# Franck–Condon line of the strong-coupling polaron

## Premises and conventions

I work in units $\hbar=m=\omega=1$, where $m$ is the band mass and $\omega$ the frequency of dispersionless longitudinal optical phonons. Energies are then in units of $\hbar\omega$, lengths in units of $\sqrt{\hbar/m\omega}$, and $\beta=\hbar\omega/k_BT$. The Fröhlich Hamiltonian, with the phases of the phonon operators chosen to make the coupling real, is

$$H=\frac{p^2}{2}+\sum_k a_k^\dagger a_k+\sum_k v_k e^{i\mathbf k\cdot\mathbf r}\left(a_k+a_{-k}^\dagger\right),\qquad v_k^2=\frac{2\sqrt2\,\pi\alpha}{\Omega k^2},$$

with $\Omega$ the crystal volume and $v_k=v_{-k}$.

My further premises are these:

1. The electron occupies Gaussian orbitals with a fixed common centre and a common width: $|1s\rangle$ before the transition, and the three states $|i\rangle$, $i=x,y,z$, of the $2p$ level after it.
2. Phonon-induced matrix elements between $1s$ and $2p$, and from either level to other orbitals, are dropped. Those within the $2p$ level are either restricted to $|z\rangle$ ("fixed orbital") or all kept ("mixing").
3. Before the transition the phonons are in thermal equilibrium with the $1s$ electron.
4. Light polarised along $z$ drives the transition. The line $I(E)$ is normalised to unit area and carries no photon-energy prefactor.

The orbitals are

$$\psi_{1s}=\left(\frac{\lambda^2}{\pi}\right)^{3/4}e^{-\lambda^2r^2/2},\qquad \psi_i=\sqrt2\,\lambda x_i\,\psi_{1s}.$$

Since $\langle i|z|1s\rangle=\delta_{iz}/(\sqrt2\lambda)$ contains no phonon coordinate, the light prepares $|z\rangle$ and leaves the phonon state untouched. This is the Franck–Condon condition.

## The tools: form factors and one sum rule

The Fourier transform of the $1s$ density is

$$\rho_k=\langle1s|e^{i\mathbf k\cdot\mathbf r}|1s\rangle=e^{-k^2/4\lambda^2}.$$

Each factor $x_i$ under the integral is a derivative $-i\,\partial/\partial k_i$, so

$$\langle i|e^{i\mathbf k\cdot\mathbf r}|j\rangle=-2\lambda^2\frac{\partial^2\rho_k}{\partial k_i\partial k_j}=\left(\delta_{ij}-\frac{k_ik_j}{2\lambda^2}\right)\rho_k .$$

For phonon sums I replace $\sum_k$ by $\Omega\int d^3k/(2\pi)^3$. The $1/k^2$ in $v_k^2$ cancels the $k^2$ of the volume element:

$$\sum_k v_k^2f(\mathbf k)=\frac{\sqrt2\,\alpha}{\pi}\int_0^\infty dk\,\langle f\rangle_{\rm ang},$$

where the bracket is the average over directions of $\mathbf k$. The radial integrals I need are

$$\int_0^\infty dk\,\{1,k^2,k^4\}\,e^{-k^2/2\lambda^2}=\sqrt{\frac{\pi}{2}}\,\{\lambda,\lambda^3,3\lambda^5\}.$$

The prefactors combine to $(\sqrt2\alpha/\pi)\sqrt{\pi/2}=\alpha/\sqrt\pi$.

## Ground state: fixing the width

The $1s$ kinetic energy is $3\lambda^2/4$. Projecting $H$ on $|1s\rangle$, and using that $v_k\rho_k$ is even in $\mathbf k$, I get

$$H_{1s}=\frac{3\lambda^2}{4}+\sum_k a_k^\dagger a_k+\sum_k v_k\rho_k(a_k+a_k^\dagger).$$

The shift $a_k=b_k-v_k\rho_k$ removes the linear term:

$$H_g=\varepsilon_g+\sum_k b_k^\dagger b_k,\qquad \varepsilon_g=\frac{3\lambda^2}{4}-\sum_kv_k^2\rho_k^2=\frac{3\lambda^2}{4}-\frac{\alpha\lambda}{\sqrt\pi}.$$

Setting $d\varepsilon_g/d\lambda=3\lambda/2-\alpha/\sqrt\pi=0$ gives the minimum, since the second derivative is positive:

$$\lambda=\frac{2\alpha}{3\sqrt\pi},\qquad \varepsilon_g=-\frac{\alpha^2}{3\pi}.$$

Below I use the first relation in the form $\alpha/\sqrt\pi=3\lambda/2$.

## Vertical transition energy

I insert the same shift into the full Hamiltonian:

$$H=\frac{p^2}{2}-2\sum_kv_k^2\rho_ke^{i\mathbf k\cdot\mathbf r}+\sum_kv_k^2\rho_k^2+\sum_kb_k^\dagger b_k+\sum_kv_k\left(e^{i\mathbf k\cdot\mathbf r}-\rho_k\right)\left(b_k+b_{-k}^\dagger\right).$$

The second term is the frozen polarisation well. The last term has zero expectation value in $1s$ and survives in $2p$.

Now I project on the $2p$ level. Its kinetic energy is $5\lambda^2/4$, which exceeds that of $1s$ by $\lambda^2/2$. With the form factors above, the difference from $H_g$ is

$$(H_e)_{ij}-H_g\delta_{ij}=\frac{\lambda^2}{2}\delta_{ij}+\sum_kv_k^2\rho_k^2\frac{k_ik_j}{\lambda^2}+W_{ij},$$

$$W_{ij}=-\sum_kv_k\rho_k\frac{k_ik_j}{2\lambda^2}\left(b_k+b_k^\dagger\right).$$

In the middle sum the angular average of $k_ik_j$ is $k^2\delta_{ij}/3$, so it equals

$$\frac{\alpha}{\sqrt\pi}\,\frac{\lambda^3}{3\lambda^2}\,\delta_{ij}=\frac{\alpha\lambda}{3\sqrt\pi}\,\delta_{ij}=\frac{\lambda^2}{2}\,\delta_{ij}.$$

Kinetic and potential energy thus contribute equally, and

$$H_e=H_g+\Delta+W,\qquad \Delta=\lambda^2=\frac{4\alpha^2}{9\pi}.$$

The coefficient $4/(9\pi)$ is 0.141. Because $W$ is linear in $b_k$ and $b_k^\dagger$, its thermal average vanishes, so $\Delta$ is the vertical transition energy averaged over the initial phonon state.

## From the Hamiltonians to the line

The golden rule, summed over final states and averaged over initial ones, gives

$$I(E)=\int_{-\infty}^{\infty}\frac{dt}{2\pi}\,e^{iEt}F(t),\qquad F(t)=\left\langle\left[e^{iH_gt}e^{-iH_et}\right]_{zz}\right\rangle .$$

The product $U=e^{iH_gt}e^{-iH_et}$ obeys $i\,dU/dt=[\Delta+W(t)]U$, with $W(t)=e^{iH_gt}We^{-iH_gt}$. Its solution is a time-ordered exponential:

$$F(t)=e^{-i\Delta t}\left\langle\left[\mathcal T\exp\left(-i\int_0^tW(s)\,ds\right)\right]_{zz}\right\rangle .$$

Inverting the Fourier transform, I also have

$$F(t)=e^{-i\Delta t}\sum_m\frac{(-it)^m}{m!}M_m,\qquad M_m=\int dE\,(E-\Delta)^mI(E).$$

So I can read the moments about $\Delta$ from the powers of $t$. The term with one $W$ averages to zero. Hence $M_1=0$, and the line is centred at $\Delta$.

For the term with two factors of $W$ I need the thermal correlation function. With $n=1/(e^\beta-1)$ and $b_k(s)=b_ke^{-is}$,

$$\sum_j\langle W_{zj}(s)W_{jz}(s')\rangle=S\left[(n+1)e^{-i(s-s')}+n\,e^{i(s-s')}\right],$$

$$S=\sum_j\sum_kv_k^2\rho_k^2\,\frac{k_z^2k_j^2}{4\lambda^4}.$$

At equal times the bracket is $2n+1=\coth(\beta/2)$. The two-$W$ term therefore begins as $-\tfrac12t^2S\coth(\beta/2)$. Terms with three factors of $W$ vanish because they are odd, and terms with four begin at $t^4$. Comparing with $-\tfrac12t^2M_2$ gives the variance

$$\sigma^2=M_2=S\coth\frac{\beta}{2}.$$

## The two values of $S$

Both cases contain the same radial factor,

$$A=\sum_kv_k^2\rho_k^2\frac{k^4}{4\lambda^4}=\frac{\alpha}{\sqrt\pi}\,\frac{3\lambda^5}{4\lambda^4}=\frac{3\alpha\lambda}{4\sqrt\pi}=\frac{\alpha^2}{2\pi}.$$

They differ in the angular average. Let $\mathbf n=\mathbf k/k$.

**Fixed orbital.** Only $j=z$ is kept, and $\langle n_z^4\rangle=1/5$:

$$S_{\rm fix}=\frac A5=\frac{\alpha^2}{10\pi}.$$

**Mixing of the three $2p$ states.** The sum over $j$ gives $n_z^2(n_x^2+n_y^2+n_z^2)=n_z^2$, whose average is $1/3$:

$$S_{\rm mix}=\frac A3=\frac{\alpha^2}{6\pi}.$$

Mixing leaves the centre at $\Delta$ and multiplies the variance by $5/3$. In both cases $\sigma\propto\alpha$ at fixed $\beta$. Since $\Delta\propto\alpha^2$, the relative width $\sigma/\Delta$ falls as $1/\alpha$.

## Shape for a fixed orbital

With $|z\rangle$ alone, $W$ is a scalar linear in independent oscillators, so Wick's theorem sums the time-ordered exponential to the exponential of its two-$W$ term. The integral I need is

$$\int_0^tds\int_0^sdu\,e^{\mp iu}=\mp it+1-e^{\mp it},$$

and it gives

$$F(t)=e^{-i(\Delta-S_{\rm fix})t}\exp\left\{S_{\rm fix}\left[(n+1)(e^{-it}-1)+n(e^{it}-1)\right]\right\}.$$

To find the individual phonon lines I use the generating function $e^{(x/2)(y+1/y)}=\sum_pI_p(x)y^p$ of the modified Bessel functions. I set $y=e^{\beta/2}e^{-it}$ and $x=S_{\rm fix}/\sinh(\beta/2)$. This matches the exponent because $(n+1)/n=e^\beta$ and $2\sqrt{n(n+1)}=1/\sinh(\beta/2)$. Therefore

$$I(E)=\sum_{p=-\infty}^{\infty}w_p\,\delta(E-\Delta+S_{\rm fix}-p),$$

$$w_p=e^{-S_{\rm fix}\coth(\beta/2)}\,e^{p\beta/2}\,I_p\!\left(\frac{S_{\rm fix}}{\sinh(\beta/2)}\right).$$

The zero-phonon line $p=0$ lies $S_{\rm fix}$ below the centre. As $T\to0$, $n\to0$ and the exponential in $F$ reduces to that of a Poisson distribution,

$$w_p\to e^{-S_{\rm fix}}\frac{S_{\rm fix}^p}{p!},\qquad p\ge0.$$

For the envelope at large $\alpha$ I measure energy from $\Delta$ in units of $\sigma$, which means setting $t=\tau/\sigma$. At fixed $\beta$ and $\tau$, the logarithm of the rescaled $F$ is

$$S_{\rm fix}\left[(n+1)\left(e^{-i\tau/\sigma}-1+\frac{i\tau}{\sigma}\right)+n\left(e^{i\tau/\sigma}-1-\frac{i\tau}{\sigma}\right)\right]\longrightarrow-\frac{\tau^2}{2},$$

because each round bracket starts with $-\tau^2/2\sigma^2$ and $\sigma^2=(2n+1)S_{\rm fix}$. By Lévy's continuity theorem the rescaled line tends in distribution to a Gaussian as $\alpha\to\infty$.

## Shape with mixing: the fourth moment

With mixing, $W$ is a $3\times3$ matrix, and its values at different times do not commute as matrices. I therefore test the shape through $M_4$. Two terms contribute at order $t^4$.

The first is the two-$W$ term. Its correlation function contains $-\tfrac12(s-s')^2S_{\rm mix}\coth(\beta/2)$, and the double time integral of $\tfrac12(s-s')^2$ is $t^4/24$. This adds $S_{\rm mix}\coth(\beta/2)$ to $M_4$.

The second is the four-$W$ term, which at this order adds the equal-time average $\langle(W^4)_{zz}\rangle$. All elements of $W$ at equal time are linear in the commuting coordinates $b_k+b_k^\dagger$, which are Gaussian variables in the thermal state, with

$$\langle W_{ij}W_{kl}\rangle=A\coth\frac\beta2\,\langle n_in_jn_kn_l\rangle_{\rm ang}.$$

Wick's theorem pairs the four factors in three ways. I give one pair the unit vector $\mathbf n$ and the other an independent unit vector $\mathbf m$. Contracting the matrix indices leaves these averages:

- pairs (12)(34): $\langle n_zm_z(\mathbf n\cdot\mathbf m)\rangle=\tfrac13\langle(\mathbf n\cdot\mathbf m)^2\rangle=\tfrac19$;
- pairs (14)(23): $\langle n_z^2(\mathbf n\cdot\mathbf m)^2\rangle=\tfrac19$;
- pairs (13)(24): $\langle n_zm_z(\mathbf n\cdot\mathbf m)^3\rangle=\tfrac13\langle(\mathbf n\cdot\mathbf m)^4\rangle=\tfrac1{15}$.

In the first and third lines I used isotropy: a common rotation of both vectors makes the $x$, $y$ and $z$ products equal on average, and their sum is $\mathbf n\cdot\mathbf m$. In the second, the average over $\mathbf m$ at fixed $\mathbf n$ gives $1/3$, and $\langle n_z^2\rangle$ gives another $1/3$.

The sum of the three is $13/45$, while $\sigma^4=A^2\coth^2(\beta/2)/9$. Hence

$$\frac{M_4}{\sigma^4}=\frac{13}{5}+\frac{1}{S_{\rm mix}\coth(\beta/2)}.$$

At fixed $\beta$ this ratio tends to $13/5$ as $\alpha\to\infty$, whereas a Gaussian has the value 3. For the mixed line I therefore quote the root-mean-square width $\sigma$, without converting it to a full width at half maximum by the Gaussian factor.

## Result

Under the stated premises, with $\omega$ restored as an angular frequency,

$$\boxed{\;\Delta=\frac{4\alpha^2}{9\pi}\,\omega,\qquad \sigma^2=S\,\omega^2\coth\frac{\beta}{2},\qquad S_{\rm fix}=\frac{\alpha^2}{10\pi},\quad S_{\rm mix}=\frac{\alpha^2}{6\pi}\;}$$

## Numerical illustration

I take $\alpha$ = 15 and compare zero temperature with an assumed inverse temperature $\beta$ = 2. The width parameter is $\lambda$ = 5.64, and the line is centred at $\Delta$ = 31.83 phonon energies. All energies in the table are in units of $\hbar\omega$.

| Quantity | Fixed $2p$ orbital | Three $2p$ states mixed |
|---|---|---|
| $S$ | 7.16 | 11.9 |
| $\sigma$ at $T=0$ | 2.68 | 3.45 |
| $\sigma$ at the assumed $\beta$ | 3.07 | 3.96 |
| $\sigma/\Delta$ at the assumed $\beta$ | 0.0963 | 0.124 |

For the fixed orbital the zero-phonon line lies at 24.7 phonon energies, and at $T=0$ it carries a fraction 7.76 × 10⁻⁴ of the area. For the mixed level at the assumed $\beta$, $M_4/\sigma^4$ is 2.66, below the Gaussian value of 3. In all four cases $\sigma$ exceeds two phonon energies and stays below one fifth of $\Delta$: the model's transition is a multiphonon band that is narrow compared with its own energy.

How close does the fixed-orbital line come to its Gaussian limit at this coupling? The plot shows the weights $w_p$ of the phonon lines for $\alpha$ = 15, at $T=0$ and at $\beta$ = 2, each with the Gaussian of the same centre $\Delta$ and variance $\sigma^2$. The Gaussians follow the bulk of both bands, but the weights are skewed, with a longer tail on the high-energy side.

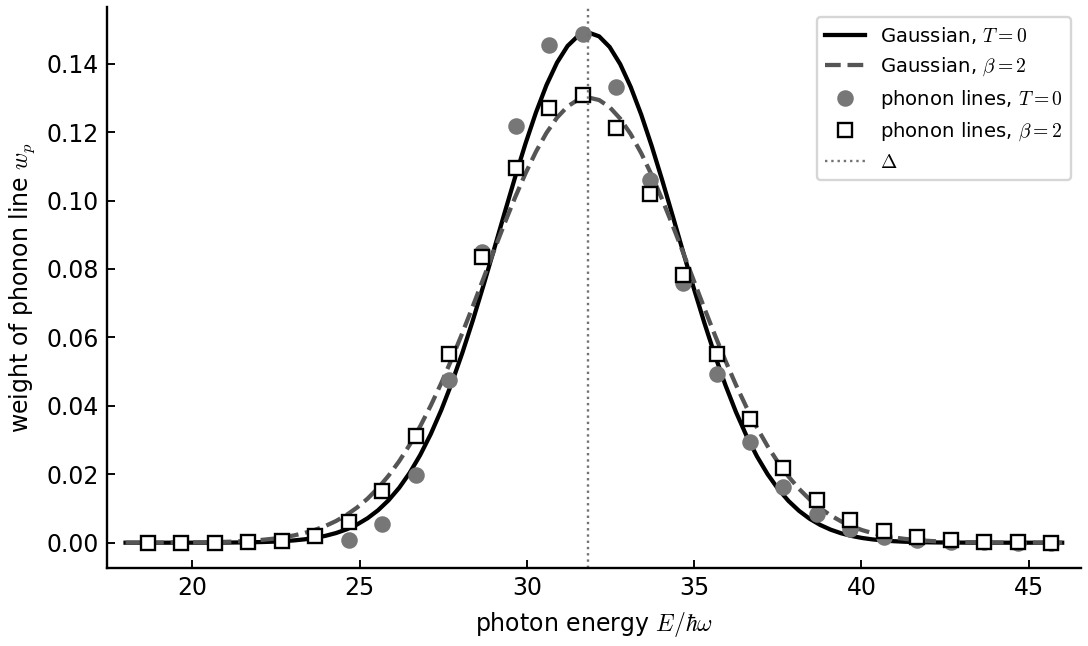

